## Appendix: Charging time of an active-matrix pixel

### Problem

An n-type low-temperature polysilicon thin-film transistor connects a data line to a pixel of a model phone liquid-crystal panel. All voltages are referred to the common electrode. The pixel starts at $V_0$ = −5 V. From $t=0$ the gate is held at $V_G$ = 10 V and the data line at $V_D$ = 5 V.

| Quantity | Value |
|---|---|
| Channel width $W$ | 3 µm |
| Channel length $L$ | 6 µm |
| Gate-oxide thickness $d$ | 100 nm |
| Relative permittivity of the oxide $\varepsilon_r$ (assumed) | 3.9 |
| Electron mobility $\mu$ (assumed) | 50 cm²/(V s) |
| Threshold voltage $V_T$ (assumed) | 1.5 V |
| Total pixel capacitance $C$ (assumed) | 0.5 pF |

Take $\mu$, $V_T$ and $C$ as constant, use the gradual-channel approximation with drift current, and neglect leakage, line resistance and coupling from the gate to the pixel.

(a) How long does the pixel take to come within 5 mV of the data voltage?

(b) What error remains if the gate pulse lasts 0.8 µs?

### Solution

**Current.** The pixel voltage $V$ lies below $V_D$, so the pixel side is the source. Where the channel potential is $\phi$, the mobile charge per area has magnitude $C_i(V_G-V_T-\phi)$, with $C_i=\varepsilon_r\varepsilon_0/d$. Integrating the drift current along the channel gives

$$I=k\int_V^{V_D}(V_G-V_T-\phi)\,d\phi,\qquad k=\frac{\mu C_iW}{L}.$$

Define $u=V_D-V$ and $a=V_G-V_T-V_D$. For $a>0$ the integrand is positive along the whole channel, so the transistor stays in its triode regime, and

$$I=k\left(au+\frac{u^2}{2}\right)=\frac{k}{2}\,u(u+2a).$$

**Charging time.** Since $I=C\,dV/dt=-C\,du/dt$, separation of variables from $u_0=V_D-V_0$ down to $u$ gives

$$t=\frac{2C}{k}\int_u^{u_0}\frac{du'}{u'(u'+2a)}
=\frac{C}{ka}\int_u^{u_0}\left(\frac{1}{u'}-\frac{1}{u'+2a}\right)du'.$$

Hence

$$t=\frac{C}{ka}\ln\frac{u_0(u+2a)}{u(u_0+2a)},\qquad 0<u\le u_0.$$

**(a)** The inputs of the formula are

- $C_i$ = 3.45 × 10⁻⁴ F/m²
- $k$ = 8.63 × 10⁻⁷ A/V²
- $a$ = 10 V − 1.5 V − 5 V = 3.50 V
- $u_0$ = 10 V

The prefactor has the unit F/[(A/V²) V] = F V/A = s, and its value is $C/(ka)$ = 0.165 µs. The argument of the logarithm is a ratio of voltages squared, equal to 824. Therefore

$t$ = (0.165 µs) × ln(824) = **1.11 µs**.

**(b)** Exponentiating the time formula and solving for $u$ gives

$$u(t)=\frac{2a\,u_0}{(u_0+2a)\,e^{kat/C}-u_0}.$$

For $t$ = 0.8 µs the exponent is $kat/C$ = 4.83, and the remaining error is

$u$ = **32.9 mV**.

The pixel has then reached 4.967 V. This pulse is shorter than the time found in (a), and its error exceeds the tolerance of 5 mV.

The gate-pulse length $t$ is varied in the plot of the remaining error $u$, with $V_0$ = −5 V, $V_G$ = 10 V, $V_D$ = 5 V and the tabulated pixel data held fixed. On the logarithmic scale the error falls most steeply at first and then along a nearly straight line, which is an exponential decay with time constant $C/(ka)$ = 0.165 µs. It crosses the tolerance of 5 mV at 1.11 µs, the time found in (a).

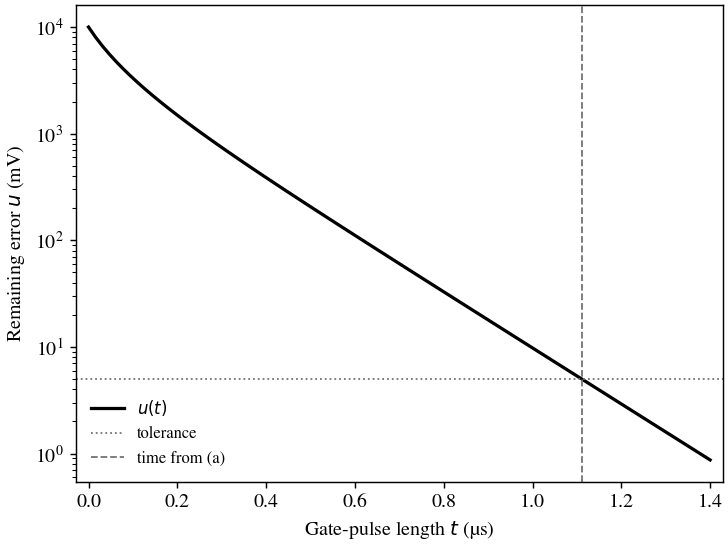

